Dear colleague,

Tungsten hexafluoride that enters an open pore in a damaged low-k sidewall coats the pore from the mouth inward. The depth reached in one pulse follows from four quantities: the flux at the mouth, the pulse duration, the number of molecules the wall can hold per unit area, and the pore radius. I derive the law twice, by a flow balance and by following single molecules, and then list what each route assumes.

## The model and the result

The pore is a straight cylinder of radius $r$, open at one end and longer than the coated depth. The precursor gas outside is Maxwellian, with pressure $p$, temperature $T$ and molecular mass $m$. It strikes each unit area of the mouth at the rate

$$J=\frac{p}{\sqrt{2\pi m k_B T}} .$$

The wall holds at most $K$ precursor molecules per unit area. A molecule that strikes a free site reacts with probability one. A molecule that strikes saturated wall leaves again with the cosine law: its probability per solid angle is $\cos\alpha/\pi$, where $\alpha$ is the angle to the inward normal. Molecules do not collide with each other inside the pore.

Let $z$ be the distance from the mouth. The wall is taken as saturated for $z<x$ and bare for $z>x$. Between wall collisions a molecule keeps the sign of its axial velocity. One that crosses the plane $z=x$ inward therefore strikes bare wall next, and it is captured. The model books each capture at the front, so that $x$ is the number of captured molecules divided by $2\pi rK$.

With the resistances of the mouth and of the coated tube added in series, the depth after a time $t$ obeys

$$\boxed{\;\frac{Jt}{K}=\frac{2x}{r}+\frac{3x^2}{8r^2}\;}$$

## Route 1: flow through the coated tube

**The flow law.** Let $\nu(z)$ be the number of molecules that leave unit area of saturated wall per unit time. Consider a cross-section at $z$ and a direction with polar angle $\theta$ to the pore axis and azimuth $\varphi$. Followed backward from a point of the cross-section, the ray meets the wall at some point. Let $b$ be the distance to that point, projected on the cross-section. The molecule then started at

$$z_w=z-b\cot\theta .$$

Under the cosine law the wall emits $\nu/\pi$ per unit projected area and solid angle, and this quantity is conserved along a free ray. The net flow toward larger $z$ is therefore

$$Q=\int dA\int d\Omega\;\frac{\nu(z_w)}{\pi}\cos\theta .$$

Take a linear profile, $\nu(z_w)=\nu(z)-\nu' b\cot\theta$, with $\nu'=d\nu/dz$. The constant part gives zero, because $\cos\theta$ averages to zero over the sphere. With $d\Omega=\sin\theta\,d\theta\,d\varphi$ the other part is

$$Q=-\frac{\nu'}{\pi}\int_0^\pi\cos^2\theta\,d\theta\int dA\int_0^{2\pi}d\varphi\;b
=-\frac{\nu'}{2}\int dA\int_0^{2\pi} d\varphi\;b .$$

For a fixed azimuth, divide the circular cross-section into chords parallel to that direction. The chord at offset $y$ from the centre has length $2\sqrt{r^2-y^2}$, and $b$ runs along it from zero to this length. Hence

$$\int dA\;b=\int_{-r}^{r}dy\int_0^{2\sqrt{r^2-y^2}}b\,db
=\int_{-r}^{r}2(r^2-y^2)\,dy=\frac{8r^3}{3}.$$

The result is the same for each azimuth, so the integral over $\varphi$ supplies a factor $2\pi$, and

$$Q=-\frac{8\pi r^3}{3}\,\frac{d\nu}{dz}.$$

This is Knudsen's flow law for a long cylinder.

**Resistances in series.** The saturated wall takes up nothing. If the gas stored in the pore is left out of the balance, $Q$ is the same at each $z<x$, and the profile is linear. I use the law up to both ends of the coated section. At the front I set $\nu(x)=0$. Then

$$Q=\frac{8\pi r^3}{3x}\,\nu(0).$$

At the mouth, $J$ enters per unit area and the returning stream is set equal to $\nu(0)$:

$$Q=\pi r^2\,[J-\nu(0)] .$$

Eliminate $\nu(0)=3xQ/(8\pi r^3)$:

$$J=Q\left[\frac{1}{\pi r^2}+\frac{3x}{8\pi r^3}\right],
\qquad
Q=\frac{\pi r^2J}{1+3x/(8r)} .$$

The first term in the bracket is the resistance of the mouth, and the second is that of the coated tube. They are equal at $x=8r/3$.

**Motion of the front.** To advance by $dx$, the front must capture $2\pi rK\,dx$ molecules. The balance $Q\,dt=2\pi rK\,dx$ gives

$$\frac{J}{K}\,dt=\frac{2}{r}\left(1+\frac{3x}{8r}\right)dx .$$

Integration from $x=0$ at $t=0$ gives

$$\frac{Jt}{K}=\frac{2}{r}\left(x+\frac{3x^2}{16r}\right)=\frac{2x}{r}+\frac{3x^2}{8r^2}.$$

## Route 2: the fate of single molecules

This route uses neither the flow law nor a density profile. It asks how many molecules must enter the pore for one of them to reach the front, and then adds up the entries.

**Statistics of one flight.** A molecule leaves the saturated wall at polar angle $\theta$ to the axis. Its azimuth $\varphi$ is now measured from the inward normal, between $-\pi/2$ and $\pi/2$. The component along the normal is $\sin\theta\cos\varphi$, so the probability of a direction is

$$\frac{1}{\pi}\sin^2\theta\,\cos\varphi\;d\theta\,d\varphi .$$

The projected chord is $2r\cos\varphi$. The axial displacement and the flight length are therefore

$$s=2r\cos\varphi\cot\theta,\qquad \ell=\frac{2r\cos\varphi}{\sin\theta}.$$

The mean of $s$ is zero by symmetry. The mean square is

$$\langle s^2\rangle=\frac{4r^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\varphi\,d\varphi\int_0^\pi\cos^2\theta\,d\theta
=\frac{4r^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{8r^2}{3},$$

and the mean length is

$$\langle\ell\rangle=\frac{2r}{\pi}\int_{-\pi/2}^{\pi/2}\cos^2\varphi\,d\varphi\int_0^\pi\sin\theta\,d\theta=2r .$$

Let the molecules leave the wall with the speeds of a Maxwellian flux at the wall temperature, independent of direction. Such a flux weights each speed $v$ by $v$ itself, so the mean of $1/v$ over it is $1/\bar v$, where $\bar v$ is the mean speed in the gas. The mean flight time is then $2r/\bar v$.

Successive flights are independent. At long times the axial variance grows by $\langle s^2\rangle$ per mean flight time. With the convention that the variance grows as $2D$ times the elapsed time,

$$D=\frac{\langle s^2\rangle}{2\,(2r/\bar v)}=\frac{2r\bar v}{3}.$$

**A two-direction walk.** Replace the flights by a simpler motion. The molecule moves along the axis at speed $u$, inward or outward, and reverses with probability $\kappa\,dz$ in each length $dz$. Two conditions fix $u$ and $\kappa$.

The first is the one-way flux at equilibrium. A gas of density $n$ sends $n\bar v/4$ through unit area in each direction. In the walk, half the molecules move each way, so $nu/2=n\bar v/4$ and $u=\bar v/2$.

The second is the spreading at long times. The number of reversals in a time $\tau$ is Poisson distributed with mean $\kappa u\tau$. The velocity correlation is therefore $u^2e^{-2\kappa u\tau}$, and its time integral is the diffusion coefficient:

$$D=\int_0^\infty u^2e^{-2\kappa u\tau}\,d\tau=\frac{u}{2\kappa}=\frac{\bar v}{4\kappa}.$$

Setting this equal to $2r\bar v/3$ gives

$$\kappa=\frac{3}{8r}.$$

**Chance of reaching the front.** Let $P(z)$ be the probability that an inward-moving molecule at $z$ reaches $x$ before it leaves through the mouth. Let $S(z)$ be the same probability for an outward-moving one. In a step $dz$ each either continues or reverses:

$$P(z)=(1-\kappa\,dz)\,P(z+dz)+\kappa\,dz\,S(z),$$
$$S(z)=(1-\kappa\,dz)\,S(z-dz)+\kappa\,dz\,P(z).$$

To first order in $dz$ these become

$$\frac{dP}{dz}=\kappa(P-S),\qquad \frac{dS}{dz}=\kappa(P-S).$$

The difference $P-S$ is thus constant. The end conditions are $P(x)=1$, for capture at the front, and $S(0)=0$, for escape at the mouth. The solution is

$$P(z)=\frac{1+\kappa z}{1+\kappa x},\qquad S(z)=\frac{\kappa z}{1+\kappa x}.$$

A molecule that has just entered succeeds with probability

$$P(0)=\frac{1}{1+\kappa x}.$$

**Adding up the entries.** Entries are independent trials, so the mean number of entries per capture is $1/P(0)=1+\kappa x$ when the front stands at $x$. After $j$ captures the front stands at $j/(2\pi rK)$. To coat the depth $x$ takes $M=2\pi rKx$ captures, and the expected number of entries is

$$N=\sum_{j=0}^{M-1}\left(1+\frac{\kappa j}{2\pi rK}\right)=M+\frac{\kappa M(M-1)}{4\pi rK}.$$

The flux supplies $N=\pi r^2Jt$ entries in the time $t$. Division by $\pi r^2K$ gives

$$\frac{Jt}{K}=\frac{2x}{r}+\frac{\kappa x^2}{r}\left(1-\frac1M\right).$$

For large $M$ the last bracket tends to one. With $\kappa=3/(8r)$ the boxed law follows.

## What each route assumes

Both routes share these premises:

- The pore is a straight cylinder, and neither the molecular size nor the deposited layer changes its free radius.
- Molecules collide with the wall and not with each other.
- Saturated wall re-emits by the cosine law and takes up no further precursor. Reaction products do not obstruct the flow.
- Free sites react with probability one, and the boundary between saturated and bare wall is treated as sharp.
- $J$ and $K$ are constant.

**Route 1** further assumes:

- The flow is quasi-steady: changes in the gas stored in the pore are left out of the balance.
- The flow law, derived for a linear profile along a long tube, holds up to the mouth and the front.
- The stream returning through the mouth equals $\nu(0)$, and $\nu$ vanishes at the front. These end conditions make the two resistances add.

**Route 2** further assumes:

- The wall-to-wall flights may be replaced by a two-direction walk with the same equilibrium flux and the same long-time spreading. The sum $1+\kappa x$ is a consequence of this replacement.
- Molecules leave the wall with the speeds of a Maxwellian flux at the gas temperature.
- Each entry is decided before the front moves appreciably, so that its trial has a fixed $x$.
- The number of captures $M$ is large, and the expected number of entries stands for the actual one.

## Numbers for a pulse

Solved for the depth, the law reads

$$x=\frac{8r}{3}\left[\sqrt{1+\frac{3}{8}\frac{Jt}{K}}-1\right].$$

Take tungsten hexafluoride of molecular mass 297.83 amu at 1 Pa and 573 K. For the model pore I assume a radius of 2 nm and a saturation density of 2 molecules per nm². The depths below belong to this model pore. The flux at the mouth is 6.38 × 10²¹ m⁻² s⁻¹. The last column is the share of the exposure due to the mouth term $2x/r$.

| Pulse (ms) | $Jt/K$ | Depth $x$ (nm) | Mouth share |
|---|---|---|---|
| 10 | 31.9 | 13.9 | 0.435 |
| 100 | 319 | 53.2 | 0.167 |
| 1000 | 3190 | 179 | 0.0562 |

Two of the premises can be checked with these values. Gas at the outside density, filling the pore, would amount to a fraction 6.3 × 10⁻⁸ of the molecules that saturate the same length of wall. This supports the quasi-steady balance. The pulse of 100 ms makes $M$ equal to 1340, so the correction $1/M$ to the quadratic term is 7.5 × 10⁻⁴.

The plot below shows the coated depth against pulse duration at 1 Pa and 573 K for the model pore, with $r$ = 2 nm and $K$ = 2 nm⁻², together with the depths that the mouth term $2x/r$ or the tube term $3x^2/(8r^2)$ alone would give. The full law follows the mouth term for short pulses, where depth grows in proportion to time, and approaches the tube term for long ones, where it grows as the square root of time. The two single-term lines cross at 3.34 ms, and around this time neither term alone is adequate.

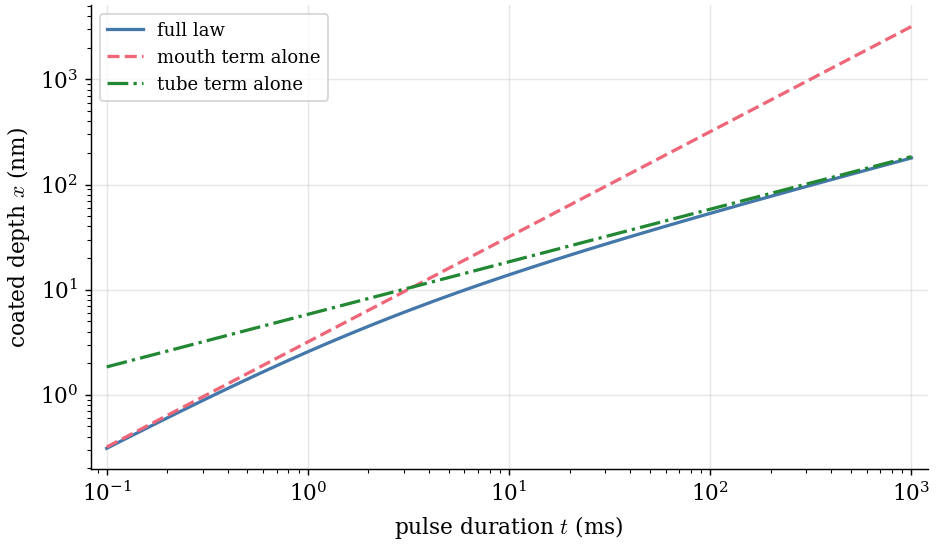

Three consequences bear on your pulses:

1. **Pressure and time enter through the exposure.** At fixed temperature, half the pressure for twice the time gives the same depth. If $J$ varies slowly during the pulse, the balance of Route 1 holds with $Jt$ replaced by $\int J\,dt$.

2. **Depth is proportional to radius.** $Jt/K$ does not contain $r$. At equal exposure and equal $K$, a pore of twice the radius is coated twice as deep.

3. **Depths at several exposures give both unknowns.** Divide the law by $x/K$:

$$\frac{Jt}{x}=K\left[\frac{2}{r}+\frac{3}{8r^2}\,x\right] .$$

Plotted against $x$, the left side is a straight line with intercept $A=K\,\frac{2}{r}$ and slope $B=K\,\frac{3}{8r^2}$. Hence

$$r=\frac{3}{16}\,\frac{A}{B},\qquad K=\frac{3}{32}\,\frac{A^2}{B}.$$

For each depth in this plot, $t$ is the total exposure time counted from the uncoated state, because the law starts from $x=0$ at $t=0$. All depths must belong to pores of the same $r$ and $K$.